# Pandey π-bonded chain: the four-site ring

The π-bonded chain of Si(111)2×1 is modelled here as a zigzag row with one orbital per atom. A ring of four atoms gives the gap, the effective mass and the polarisation in closed form. The infinite chain then supplies the shape of the absorption edge.

## Model and conventions

- The atoms alternate between sublattices A and B, with site energies $+\Delta$ and $-\Delta$, where $\Delta>0$.
- Neighbours are coupled by the matrix element $-t$, with $t>0$. Orbitals on different sites are orthogonal.
- The period along the chain, $x$, holds one A and one B atom and has length $a$. Neighbours are $a/2$ apart along $x$.
- Across the chain, in the plane of the zigzag, $y_A-y_B=w$.
- The position operator is diagonal in the site orbitals.
- Electrons are independent, there is one per site, and the temperature is zero. The optical gap is then the gap between filled and empty levels.
- Γ means $k=0$ and J means the zone edge $k=\pi/a$.

A ring of $N$ periods allows $k=2\pi j/(Na)$ with integer $j$, so it contains J when $N$ is even. The smallest such ring has $N=2$, that is, four sites.

## Solving the ring

In the order A₁, B₁, A₂, B₂,

$$H=\begin{pmatrix}\Delta&-t&0&-t\\-t&-\Delta&-t&0\\0&-t&\Delta&-t\\-t&0&-t&-\Delta\end{pmatrix}.$$

Take the two states that change sign from one period to the next:

$$|A\rangle=\tfrac{1}{\sqrt2}(1,0,-1,0),\qquad |B\rangle=\tfrac{1}{\sqrt2}(0,1,0,-1).$$

Each B atom has two A neighbours with opposite amplitudes, so the two hops cancel. The same holds with A and B exchanged. Hence $|A\rangle$ and $|B\rangle$ are eigenstates with energies $+\Delta$ and $-\Delta$. The two states that repeat without a sign change are coupled by $-2t$ and give $\pm E_m$, with $E_m=\sqrt{\Delta^2+4t^2}$.

Four electrons fill the levels $-E_m$ and $-\Delta$. The gap is therefore $2\Delta$, and both of its levels belong to J.

## From four sites to the whole band

Write the amplitudes as $\psi_n=e^{iqx_n}u_n$, with $u_n$ periodic on the ring. Each hop acquires a phase $e^{\pm iqa/2}$, and the levels become

$$E^2=\Delta^2+4t^2\cos^2(qa/2)\quad\text{and}\quad E^2=\Delta^2+4t^2\sin^2(qa/2).$$

These are the values at $k=q$ and $k=q+\pi/a$ of the general statement

$$E(k)=\pm\sqrt{\Delta^2+4t^2\cos^2(ka/2)}.$$

The cosine vanishes at J, so the direct gap of the infinite chain is also $2\Delta$. Expanding the upper band about J gives

$$E\approx\Delta+\frac{t^2a^2q^2}{2\Delta},\qquad m=\frac{\hbar^2\Delta}{t^2a^2}.$$

The lower band is the mirror image, so the hole mass is also $m$.

## Which light is absorbed

The velocity operator is $\mathbf v=(i/\hbar)[H,\mathbf r]$, with position differences taken along the bonds. For the two J states,

$$\langle B|v_x|A\rangle=\frac{i\,ta}{\hbar},\qquad \langle B|v_y|A\rangle=0.$$

Along $x$, the two neighbours of an atom have opposite displacements and opposite amplitudes, so their contributions add. Along $y$, the displacements are equal and the contributions cancel. The transition at $2\Delta$ is polarised along the chain.

At Γ the amplitudes are equal, and the roles are exchanged: the transition at $2E_m$ has $|v_y|=2tw/\hbar$ and $v_x=0$.

## The edge of the infinite chain

The four-site ring has two sharp lines. An edge needs a continuum of $k$. Between the bands at general $k$, with $E$ now the positive root,

$$|v_x|=\frac{ta}{\hbar}\,\frac{\Delta}{E}\,|\sin(ka/2)|,\qquad |v_y|=\frac{2tw}{\hbar}\,|\cos(ka/2)|.$$

A photon of energy $\hbar\omega=2E$ finds, per unit length and per spin, the joint density of states

$$J(\hbar\omega)=\frac{1}{\pi\,|d(2E)/dk|}=\frac{E}{\pi a\sqrt{(E^2-\Delta^2)(E_m^2-E^2)}}.$$

By Fermi's golden rule, the absorption rate at fixed field amplitude is $S=|v|^2J$ times a factor that is smooth at the edge. For the two polarisations,

$$S_x=\frac{a\Delta^2}{4\pi\hbar^2E}\sqrt{\frac{E_m^2-E^2}{E^2-\Delta^2}},\qquad S_y=\frac{w^2E}{\pi a\hbar^2}\sqrt{\frac{E^2-\Delta^2}{E_m^2-E^2}}.$$

Just above the edge,

$$S_x\to\frac{ta\sqrt{\Delta}}{2\pi\hbar^2}\,\frac{1}{\sqrt{\hbar\omega-2\Delta}},$$

while $S_y$ rises from zero as $\sqrt{\hbar\omega-2\Delta}$. The inverse square root thus appears for light polarised along the chain.

## Numbers

The given optical gap is 0.45 eV, which fixes $\Delta$ = 0.225 eV. The other parameters are assumed: $t$ = 0.5 eV, $a$ = 0.38 nm and $w$ = 0.12 nm. The results below belong to this model chain.

| Quantity | Formula | Value |
|---|---|---|
| Ring levels at J | $\pm\Delta$ | ±0.225 eV |
| Ring levels at Γ | $\pm E_m$ | ±1.025 eV |
| Line polarised along $x$ | $2\Delta$ | 0.450 eV |
| Line polarised along $y$ | $2E_m$ | 2.05 eV |
| Velocity matrix element at J | $ta/\hbar$ | 2.89 × 10⁵ m/s |
| Electron and hole mass | $\hbar^2\Delta/(t^2a^2)$ | 0.475 free-electron masses |

At 10 meV above the edge, the full $S_x$ is 0.972 times its inverse-square-root form.

The plot compares absorption of light polarised along the chain, $S_x$, with that of light polarised across it, $S_y$, both multiplied by $\hbar^2/a$, for $\Delta$ = 0.225 eV, $t$ = 0.5 eV, $a$ = 0.38 nm and $w$ = 0.12 nm. It runs from 10 meV above $2\Delta$ to 10 meV below $2E_m$. Over this range $S_x$ falls steadily from its peak at the lower end, while $S_y$ grows from almost nothing to a peak at the upper end.

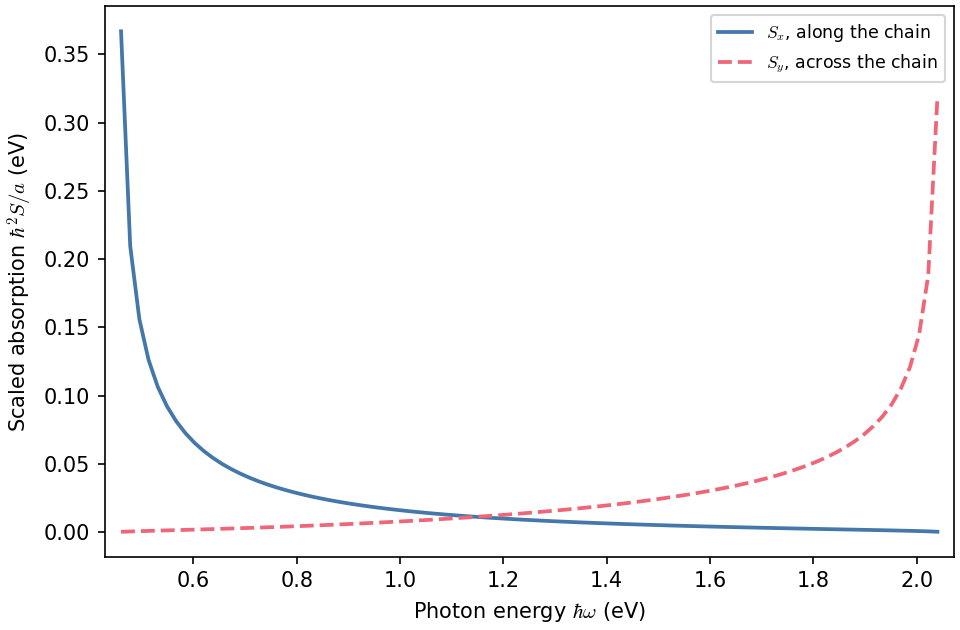

The fundamental gap of bulk silicon is 1.12 eV at 300 K (compiled value, Wing 2021). A photon at the chain's edge has less energy than this, so it cannot by itself lift an electron across the bulk gap.

## Same gap from bond alternation

Now set the site offsets to zero and let the couplings alternate between $-t_1$ and $-t_2$, with $t_1,t_2>0$ and the positions unchanged. The two hops that cancelled at J now leave $-(t_1-t_2)$ between $|B\rangle$ and $|A\rangle$. The ring levels are $\pm|t_1-t_2|$ at J and $\pm(t_1+t_2)$ at Γ. For the infinite chain,

$$E^2=t_1^2+t_2^2+2t_1t_2\cos ka,$$

which is smallest at J, so the gap is $2|t_1-t_2|$. With offsets and alternation together it is $2\sqrt{\Delta^2+(t_1-t_2)^2}$.

The gap alone therefore does not tell the two mechanisms apart. Two properties of the J states do:

- **Charge.** With offsets, each edge state sits on one sublattice. With alternation, the edge states are $(|A\rangle\pm|B\rangle)/\sqrt2$ and have equal weight on both.
- **Polarisation.** With alternation, the matrix elements at the edge are $|v_x|=a(t_1+t_2)/(2\hbar)$ and $|v_y|=w|t_1-t_2|/\hbar$. Light polarised across the chain is then absorbed at the edge too if $w\neq0$.

Keeping the mean coupling at the assumed $t$, the given gap requires $t_1$ = 0.6125 eV and $t_2$ = 0.3875 eV for $t_1>t_2$. The ratio of edge strengths is then $|v_y|^2/|v_x|^2$ = 0.020, against zero for the chain with site offsets.

## Ring and general statement compared

| Statement | Four-site ring | Infinite chain |
|---|---|---|
| Gap from offsets | $2\Delta$ | $2\Delta$, at J |
| Gap from alternation | $2\lvert t_1-t_2\rvert$ | $2\lvert t_1-t_2\rvert$, at J |
| Mass | from the phase $q$ | $\hbar^2\Delta/(t^2a^2)$ |
| Absorption at $2\Delta$ (offsets) | one line along $x$ | inverse-square-root edge along $x$ |